## Proton-driven spin diffusion in a two-level zero-quantum model

Two spins $S_1$ and $S_2$ (spin 1/2) exchange polarisation through their dipolar flip-flop term, while the surrounding protons destroy the coherence that carries the exchange. The model is a static pair of S spins standing for two $^{29}$Si nuclei in a hydrogenated silicon film. It has one two-level subspace, three coupled linear equations, and an exact time integral that contains the zero-quantum line shape.

### Hamiltonian and conventions

Energies are divided by $\hbar$, and all frequencies in formulas are angular. In the frame rotating at the S carrier frequency, the secular Hamiltonian is

$$H=\Omega_1S_{1z}+\Omega_2S_{2z}-d\left[2S_{1z}S_{2z}-\tfrac12\left(S_1^+S_2^-+S_1^-S_2^+\right)\right],$$

$$d=b\,\frac{3\cos^2\theta-1}{2},\qquad b=\frac{\mu_0\gamma_S^2\hbar}{4\pi r^3}.$$

Here $r$ is the distance between the spins and $\theta$ is the angle between the pair axis and the static field. Scalar coupling and spin-lattice relaxation of the S spins are left out.

$H$ conserves $S_{1z}+S_{2z}$, so the states $|\alpha\beta\rangle$ and $|\beta\alpha\rangle$ form a closed subspace. With Pauli operators $X,Y,Z$ in this subspace and $\Delta=\Omega_1-\Omega_2$,

$$H_{ZQ}=\tfrac12\left(\Delta Z+dX\right)+\text{constant}.$$

The off-diagonal matrix element is $d/2$, so $d$ is the full nutation frequency at $\Delta=0$. The operator $S_{1z}-S_{2z}$ equals $Z$ in this subspace and vanishes on $|\alpha\alpha\rangle$ and $|\beta\beta\rangle$. The polarisation difference, divided by its initial value, is therefore the component $z$ of a Bloch vector $(x,y,z)$ that starts at $(0,0,1)$.

The protons couple to the pair through $\sum_j(A_{1j}S_{1z}+A_{2j}S_{2z})I_{jz}$. In the zero-quantum subspace this adds $\delta(t)=\sum_j(A_{1j}-A_{2j})I_{jz}(t)$ to $\Delta$. The model replaces $\delta(t)$ by Gaussian white noise of zero mean with

$$\langle\delta(t)\delta(t')\rangle=\frac{2}{T_2}\,\delta_{\rm D}(t-t'),$$

where $\delta_{\rm D}$ is the Dirac delta function. The phase gathered in a time $t$ then has variance $2t/T_2$, and its average phase factor is $e^{-t/T_2}$. Because the noise in each time step is independent of the earlier state, this damping enters the averaged equations of motion directly:

$$\dot x=-\Delta y-\frac{x}{T_2},\qquad \dot y=\Delta x-d\,z-\frac{y}{T_2},\qquad \dot z=d\,y.$$

### Exact area under the decay

Let $d\neq0$. A solution proportional to $e^{st}$ requires

$$s\left[\left(s+\tfrac1{T_2}\right)^2+\Delta^2\right]+d^2\left(s+\tfrac1{T_2}\right)=0 .$$

This cubic satisfies the Hurwitz conditions: its coefficients are positive, and the product of the two middle ones, $\frac{2}{T_2}\left(\frac{1}{T_2^2}+\Delta^2+d^2\right)$, exceeds the last one, $d^2/T_2$. All three components therefore decay to zero.

Integrate the equations of motion from $t=0$ to infinity and write $\bar x,\bar y,\bar z$ for the time integrals. The third equation gives $-1=d\,\bar y$. The first gives $\bar x=-\Delta T_2\bar y=\Delta T_2/d$. The second gives $d\,\bar z=\Delta\bar x-\bar y/T_2$. Hence

$$\int_0^\infty z\,dt=\frac{1+\Delta^2T_2^2}{d^2T_2}=\frac1k,\qquad \boxed{k=\frac{d^2T_2}{1+\Delta^2T_2^2}} .$$

No condition on the size of $dT_2$ was used. The area under the decay is exactly $1/k$, whether or not the decay is exponential.

The same $k$ can be read from the zero-quantum line. Without the flip-flop term, the coherence evolves as $e^{i\Delta t-t/T_2}$. Its spectrum, normalised to unit area, is

$$g(\omega)=\frac{1}{\pi}\,\frac{T_2}{1+(\omega-\Delta)^2T_2^2},\qquad\text{so that}\qquad k=\pi d^2g(0).$$

The rate is set by the intensity of the zero-quantum line at zero frequency, where the flip-flop conserves the Zeeman energy of the pair.

### When the decay is exponential

For $\Delta=0$ the component $x$ stays zero, and $z$ obeys $\ddot z+\dot z/T_2+d^2z=0$ with $z(0)=1$ and $\dot z(0)=0$. For $|d|T_2<1/2$ the solution is

$$z(t)=\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-},\qquad \lambda_\pm=\frac{1\pm\sqrt{1-4d^2T_2^2}}{2T_2}.$$

The slow rate can be written as

$$\lambda_-=k\,\frac{2}{1+\sqrt{1-4d^2T_2^2}},\qquad k=d^2T_2 .$$

As $|d|T_2\to0$, the ratio $\lambda_-/k$ tends to 1 and the amplitude of the fast term tends to zero. The decay then becomes a single exponential with rate $k$. This is the meaning of fast zero-quantum decay: the coherence is lost before the flip-flop term can turn the Bloch vector appreciably.

For general $\Delta$, let $\lambda=-s$ for the root of the cubic that vanishes with $d$. Expanding that root in powers of $d^2T_2^2$ gives

$$\lambda=k\left[1+d^2T_2^2\,\frac{1-\Delta^2T_2^2}{(1+\Delta^2T_2^2)^2}+O(d^4T_2^4)\right].$$

The leading term is again $k$.

### Numbers for the static pair

Take an assumed coupling $b/2\pi=$ 100 Hz, an assumed zero-quantum decay time $T_2=$ 0.2 ms and an assumed shift difference $\Delta/2\pi=$ 500 Hz. The pair axis lies along the field, so $d=b$ and $dT_2=$ 0.126. The slow rate $\lambda$ in the table is the numerical root of the cubic.

| $\Delta/2\pi$ (Hz) | $k$ (s$^{-1}$) | $\lambda$ (s$^{-1}$) | $\lambda/k$ | exact area $1/k$ (ms) |
|---|---|---|---|---|
| 0 | 78.96 | 80.24 | 1.0163 | 12.67 |
| 500 | 56.61 | 56.89 | 1.0049 | 17.67 |

The expansion of $\lambda$ predicts a ratio $\lambda/k$ of 1.0049 for the second row. For the first row, the closed solution at $t=1/k$ gives $z=$ 0.3679, while the single exponential gives 0.3679.

Doubling $r$ divides $d$ by 8. At fixed $T_2$ and $\Delta$ it therefore divides $k$ by $2^6$, which is the law $k\propto r^{-6}$. The exact slow rate at $\Delta=0$ falls by a factor of 65.03 when the distance of the model pair is doubled. This factor tends to $2^6=$ 64 as $dT_2\to0$, because $\lambda_-/k$ then tends to 1 at both distances.

### Comparison with the general statement under rotation

Let the sample rotate at angular frequency $\omega_r$ about an axis at the magic angle, with $\Delta$ and $T_2$ independent of orientation and of $\omega_r$. The coupling becomes periodic:

$$d(t)=\sum_n d_ne^{in\omega_rt},\qquad d_{-n}=d_n^* .$$

If $\beta$ is the angle between the pair axis and the rotor axis, inserting $\cos\theta(t)$ into $d$ gives

$$d_0=0,\qquad |d_{\pm1}|=\frac{b}{2\sqrt2}\,|\sin2\beta|,\qquad |d_{\pm2}|=\frac b4\sin^2\beta .$$

Solving the first two equations of motion for $y$ and inserting it into the third gives, without approximation,

$$\dot z(t)=-\int_0^t d(t)\,d(t-\tau)\,e^{-\tau/T_2}\cos(\Delta\tau)\,z(t-\tau)\,d\tau .$$

Since $|d|\le b$ and $|z|\le1$, we have $|y|\le bT_2$. Over a time $T_2$, $z$ therefore changes by at most $b^2T_2^2$. To leading order in $b$, at fixed $T_2$, $\Delta$ and $\omega_r$, the factor $z(t-\tau)$ may be replaced by $z(t)$. For $t\gg T_2$ the upper limit may be taken to infinity. Then $\dot z=-k(t)z$ with a periodic $k(t)$, and the decay over whole rotor periods depends on its average. The average of $d(t)d(t-\tau)$ over one period is $\sum_n|d_n|^2\cos(n\omega_r\tau)$, so

$$k=\sum_{n=\pm1,\pm2}\frac{|d_n|^2\,T_2}{1+(\Delta-n\omega_r)^2T_2^2}=\pi\sum_{n=\pm1,\pm2}|d_n|^2\,g(n\omega_r).$$

The static result has the same form with a single term: $n=0$, and the constant $d$ in place of $d_0$. Rotation removes that term and samples the zero-quantum line at $\pm\omega_r$ and $\pm2\omega_r$ instead of at zero. Each $|d_n|^2$ is proportional to $b^2$, so the factor $r^{-6}$ remains.

For $\omega_r\gg|\Delta|$ and $\omega_rT_2\gg1$, each denominator tends to $n^2\omega_r^2T_2^2$, and

$$k\to\frac{2}{\omega_r^2T_2}\left(|d_1|^2+\frac{|d_2|^2}{4}\right).$$

This is the $\omega_r^{-2}$ law.

A comparison of static and rotating samples needs the same set of orientations. For an isotropic distribution, $\langle|d_{\pm1}|^2\rangle=b^2/15$ and $\langle|d_{\pm2}|^2\rangle=b^2/30$. The four terms add up to $b^2/5$, which is also the static mean of $d^2$. The mean rates are

$$\langle k\rangle_{\rm static}=\frac{b^2}{5}\,\frac{T_2}{1+\Delta^2T_2^2},\qquad \langle k\rangle_{\rm rot}\to\frac{3}{20}\,\frac{b^2}{\omega_r^2T_2},$$

the second for fast rotation. With the assumed parameters and the nonzero $\Delta$ above, the static mean is 11.3 s$^{-1}$. The full sum gives 0.0751 s$^{-1}$ at $\omega_r/2\pi=$ 10 kHz and 0.0188 s$^{-1}$ at twice that frequency. The ratio of the last two values is 4.003, compared with 4 from the limiting law.

The step from the full sum to the $\omega_r^{-2}$ law is plotted for the isotropic mean rate against the rotation frequency, with $b/2\pi=$ 100 Hz, $T_2=$ 0.2 ms and $\Delta/2\pi=$ 500 Hz held fixed. At slow rotation the full sum lies close to the static mean, while the limiting law overestimates the rate. At fast rotation the full sum joins the limiting law.

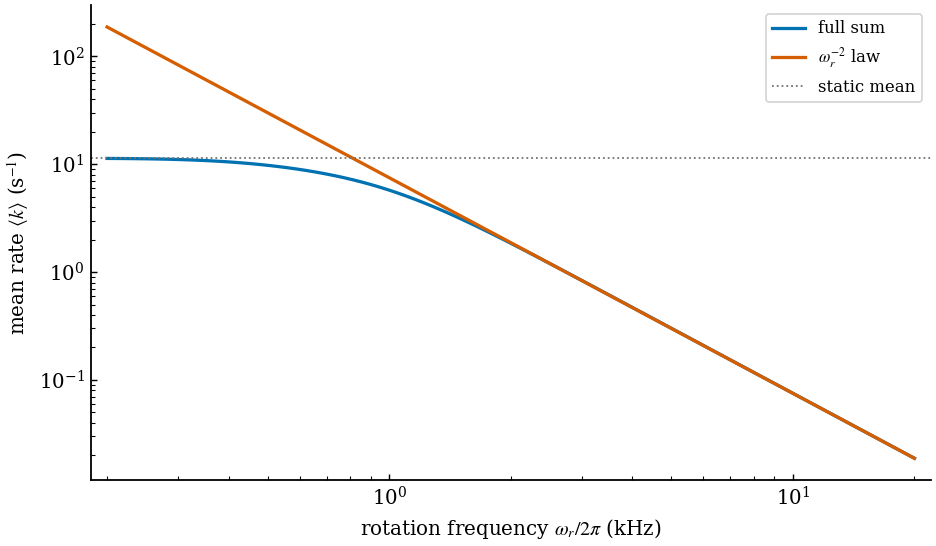

The static pair thus contains the general statement in its smallest form: one squared coupling multiplied by one value of the zero-quantum line shape. Rotation changes the number of terms and the frequencies at which the line is sampled.